## Closure of the projection manifold in the equivalence of SAC-CI and EOM-CC

Symmetry-adapted-cluster configuration interaction (SAC-CI) and equation-of-motion coupled-cluster theory (EOM-CC) use the same form of wavefunction but project the Schrödinger equation on different bras. Their roots coincide if the projection manifold is closed under de-excitation, and a selection of operators can break that closure.

### The two eigenvalue problems

Let $|0\rangle$ be a closed-shell determinant and $\tau_\mu$ commuting excitation operators from its occupied to its virtual orbitals, with $\tau_0=1$ and orthonormal states $|\mu\rangle=\tau_\mu|0\rangle$. Both methods use the same cluster operator $T$, a combination of double excitations. Its amplitudes and the ground-state energy $E_0$ satisfy

$$\langle\nu|(H-E_0)e^T|0\rangle=0 \tag{1}$$

for the reference and all doubles $\nu$.

An excited state is written $Re^T|0\rangle=e^T|r\rangle$, where $R=\sum_\mu r_\mu\tau_\mu$ and $|r\rangle=R|0\rangle$. The states in this sum span the projection manifold. Let $P$ project on it, and let $Q=1-P$. SAC-CI with all unlinked terms, meaning that every product $RT^n/n!$ is kept, requires

$$P(H-E)e^T|r\rangle=0. \tag{2}$$

EOM-CC requires

$$M|r\rangle=E|r\rangle,\qquad M=P\bar HP,\qquad \bar H=e^{-T}He^T. \tag{3}$$

### Where closure enters

Write $(H-E)e^T=e^T(\bar H-E)$ in (2) and insert $P+Q$ after $e^T$:

$$S(M-E)|r\rangle+Pe^TQ\bar H|r\rangle=0,\qquad S=Pe^TP.$$

Because $T$ raises the excitation rank, $S$ is triangular with unit diagonal and is invertible on the manifold. SAC-CI is therefore the eigenvalue problem

$$(M+W)|r\rangle=E|r\rangle,\qquad W=S^{-1}Pe^TQ\bar HP. \tag{4}$$

So far the manifold is arbitrary. Call it closed if $T^\dagger$ maps it into itself, that is, if $PTQ=0$. Then $PT=PTP$, and repeated use gives $Pe^{\pm T}=Pe^{\pm T}P$. The bras $\langle\mu|e^{-T}$ span the same space as the bras $\langle\mu|$, and $W=0$. The two methods have the same roots and right eigenvectors, whatever the amplitudes.

A manifold containing all excitations up to a given rank is closed, since $T^\dagger$ lowers the rank. A manifold that keeps a triple but discards a single connected to it by $T$ is not.

### The first correction

Let $|r\rangle$ and $\langle l|$ now be the right and left eigenvectors of a nondegenerate root of $M$, with $\langle l|r\rangle=1$. To first order in $W$, the SAC-CI root minus the EOM-CC root is

$$\delta E^{(1)}=\langle l|S^{-1}Pe^TQ\bar H|r\rangle. \tag{5}$$

The vector $Q\bar H|r\rangle$ is the residual that EOM-CC leaves outside the manifold, and $Pe^TQ$ carries it back inside.

To find the order in the interaction, put $H=H_0+V$. Here $H_0$ is diagonal in the states $|\mu\rangle$, with eigenvalues $\Delta_\mu$ measured from the reference, $V$ is a two-body perturbation, and $T=O(V)$. Both $Pe^TQ$ and $Q\bar HP$ are $O(V)$, so $W=O(V^2)$.

Consider a state that reduces at $V=0$ to a single excitation $|\mu\rangle$, with $\Delta_\mu$ nondegenerate in the manifold. Since $T$ raises the rank by two, $\langle\mu|T=0$, and hence $\langle\mu|W=0$. The shift comes from the other components of the left vector, which in first order are $l_\nu=V_{\mu\nu}/(\Delta_\mu-\Delta_\nu)$.

A two-body $V$ connects $\mu$ to states $\nu$ of rank three at most. A discarded state $q$ with $T_{\nu q}=\langle\nu|T|q\rangle\ne0$ is then a single or the reference, so $\langle q|T=0$ and $\langle q|\bar H|\mu\rangle=V_{q\mu}+O(V^2)$. Thus

$$\delta E=\sum_{\nu\in P,\ \nu\ne\mu}\ \sum_{q\in Q}\frac{V_{\mu\nu}\,T_{\nu q}\,V_{q\mu}}{\Delta_\mu-\Delta_\nu}+O(V^4). \tag{6}$$

For such a state the two methods agree through second order even without closure.

### The four-site Hubbard ring

Place four electrons on a ring of four sites with on-site repulsion $U$. Let the hopping elements alternate between $-t_1$ and $-t_2$, starting with $-t_1$ between the first two sites, and take $t_1>t_2>0$ so that the reference has a gap. The orbitals are

$$\phi_1=\tfrac12(1,1,1,1),\qquad \phi_2=\tfrac12(1,1,-1,-1),$$

$$\phi_3=\tfrac12(1,-1,-1,1),\qquad \phi_4=\tfrac12(1,-1,1,-1),$$

with energies $-t_1-t_2$, $-t_1+t_2$, $t_1-t_2$ and $t_1+t_2$. The reference fills $\phi_1$ and $\phi_2$, and its energy $U-4t_1$ is taken as zero. The hopping term serves as $H_0$.

The excitations $x_\sigma=c^\dagger_{3\sigma}c_{2\sigma}$ and $y_\sigma=c^\dagger_{4\sigma}c_{1\sigma}$ cost $\Delta_x=2(t_1-t_2)$ and $\Delta_y=2(t_1+t_2)$. The singlets of their spatial symmetry are spanned by two singles and two triples:

$$|x\rangle=\frac{x_\uparrow+x_\downarrow}{\sqrt2}|0\rangle,\qquad |y\rangle=\frac{y_\uparrow+y_\downarrow}{\sqrt2}|0\rangle,$$

$$|xxy\rangle=x_\uparrow x_\downarrow|y\rangle,\qquad |xyy\rangle=y_\uparrow y_\downarrow|x\rangle.$$

In the orbital basis the repulsion is $g\sum_{k=0}^3\rho_{k\uparrow}\rho_{k\downarrow}$, with $g=U/4$. The operator $\rho_{0\sigma}$ counts electrons of spin $\sigma$, so its term is the constant $U$. The one-electron operators $\rho_1$, $\rho_2$ and $\rho_3$ interchange orbitals in the pairs (12)(34), (13)(24) and (14)(23).

In each determinant of the four states, one spin occupies orbitals 12 or 34, which $\rho_1$ annihilates, and the other occupies 13 or 24, which $\rho_2$ annihilates. The remaining term, with $\rho_3=x+y+x^\dagger+y^\dagger$, contributes $g$ to every matrix element between the four states.

The cluster operator is

$$T=\alpha\,x_\uparrow x_\downarrow+\beta\,y_\uparrow y_\downarrow+\gamma_1(x_\uparrow y_\downarrow+y_\uparrow x_\downarrow)+\gamma_2(x_\uparrow y_\uparrow+x_\downarrow y_\downarrow)+T',$$

where $T'$ contains opposite-spin pairs of the excitations $1\to3$ and $2\to4$ and annihilates the four states. With $\gamma=\gamma_1+\gamma_2$, and $J$ the matrix whose entries are all 1, the matrices in the order $x,y,xxy,xyy$ are

$$H=\mathrm{diag}(\Delta_x,\ \Delta_y,\ 2\Delta_x+\Delta_y,\ \Delta_x+2\Delta_y)+gJ,\qquad T=\begin{pmatrix}0&0&0&0\\0&0&0&0\\\gamma&\alpha&0&0\\\beta&\gamma&0&0\end{pmatrix}. \tag{7}$$

In this block $T^2=0$, so $e^{\pm T}=1\pm T$. To first order in $g$, equation (1) gives

$$\alpha=-\frac{g}{2\Delta_x},\qquad\beta=-\frac{g}{2\Delta_y},\qquad\gamma=-\frac{g}{\Delta_x+\Delta_y}. \tag{8}$$

### A manifold that is not closed

Select the lower single and the lower triple, $|x\rangle$ and $|xxy\rangle$. Closure fails because $PTQ=\alpha|xxy\rangle\langle y|$. With $h=g(1+\beta+\gamma)$, equations (3), (4) and (7) give

$$M=\begin{pmatrix}\Delta_x+h&g\\\gamma(\Delta_x+\Delta_y)+h(1-\alpha-\gamma)&2\Delta_x+\Delta_y+g(1-\alpha-\gamma)\end{pmatrix},\qquad W=\alpha\begin{pmatrix}0&0\\h&g\end{pmatrix}.$$

The SAC-CI matrix $M+W$ is thus the EOM-CC matrix with $\alpha$ deleted. If $E_-<E_+$ are the roots of $M$, expanding $\det(M+W-E)=0$ gives the SAC-CI roots from

$$(E-E_-)(E-E_+)=\alpha g\,(E-\Delta_x). \tag{9}$$

Putting $E=E_-+\delta E$ and keeping first order in $W$ yields

$$\delta E^{(1)}=-\frac{\alpha g\,(E_--\Delta_x)}{E_+-E_-}. \tag{10}$$

For small $g$, $E_--\Delta_x\to g$ and $E_+-E_-\to\Delta_x+\Delta_y$. With (8),

$$\delta E=\frac{g^3}{2\Delta_x(\Delta_x+\Delta_y)}+O(g^4)=\frac{g^3}{16\,t_1(t_1-t_2)}+O(g^4), \tag{11}$$

which is the single term $\nu=xxy$, $q=y$ of (6).

The selection also produces an error common to both methods. By (8) the lower-left element of $M$ is $O(g^2)$, so $E_-=\Delta_x+g+g(\beta+\gamma)+O(g^3)$. The terms $g\gamma$ and $g\beta$ reproduce the second-order contributions of the two triples to the full-CI energy $E_{\rm FCI}$, the lowest eigenvalue of $H$ in (7). The contribution of $|y\rangle$ is missing, which leaves

$$E_--E_{\rm FCI}=\frac{g^2}{\Delta_y-\Delta_x}+O(g^3).$$

The splitting between the methods is one order higher in $U$ than their common error.

### Size of the correction

Take the assumed model ratio $t_2/t_1$ = 0.5 and the three assumed values of $U/t_1$ in the table. The amplitudes are the converged solutions of (1), and energies are in units of $t_1$.

| $U/t_1$ | 0.5 | 1 | 2 |
|---|---|---|---|
| $\alpha$ | −0.0620 | −0.121 | −0.222 |
| $\beta$ | −0.0209 | −0.0420 | −0.0854 |
| $\gamma$ | −0.0304 | −0.0587 | −0.107 |
| EOM-CC excitation energy $E_--E_0$ | 1.15 | 1.36 | 1.89 |
| $E_--E_{\rm FCI}$ | 0.00669 | 0.0226 | 0.0629 |
| $\delta E$ from (9) | 2.29 × 10⁻⁴ | 0.00167 | 0.0104 |
| First order in $W$, (10) | 2.28 × 10⁻⁴ | 0.00165 | 0.0101 |
| Cubic term, (11) | 2.44 × 10⁻⁴ | 0.00195 | 0.0156 |

At all three couplings SAC-CI lies above EOM-CC, which lies above full CI. The cubic term overestimates the splitting by a fraction that grows from column to column.

The repulsion $U/t_1$ is varied in the figure at fixed $t_2/t_1$ = 0.5, with the tabulated EOM-CC error and splitting shown as points and their leading terms as lines of slope 2 and 3 on logarithmic axes. The points lie below their lines and approach them as $U$ decreases. The splitting is the smaller quantity at all three couplings, and its steeper slope makes it ever less important beside the common error at weak repulsion.

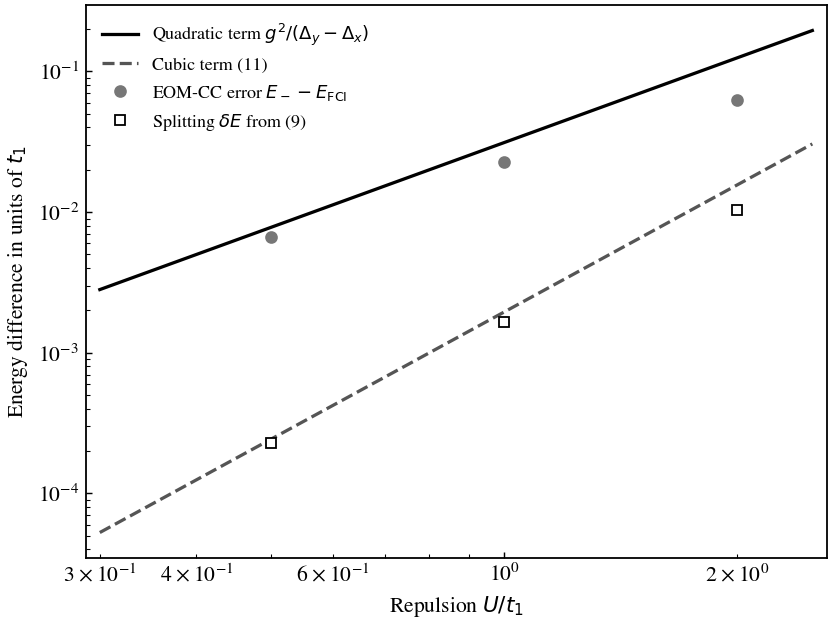

At $U/t_1$ = 2, equation (10) recovers 97% of the splitting. The splitting itself is 0.55% of the excitation energy and 17% of the EOM-CC error. Adding $|y\rangle$ to the manifold closes it and makes $W$ vanish. Both methods then give one and the same lowest root, with $(E-E_{\rm FCI})/t_1$ = −0.0022 at this coupling.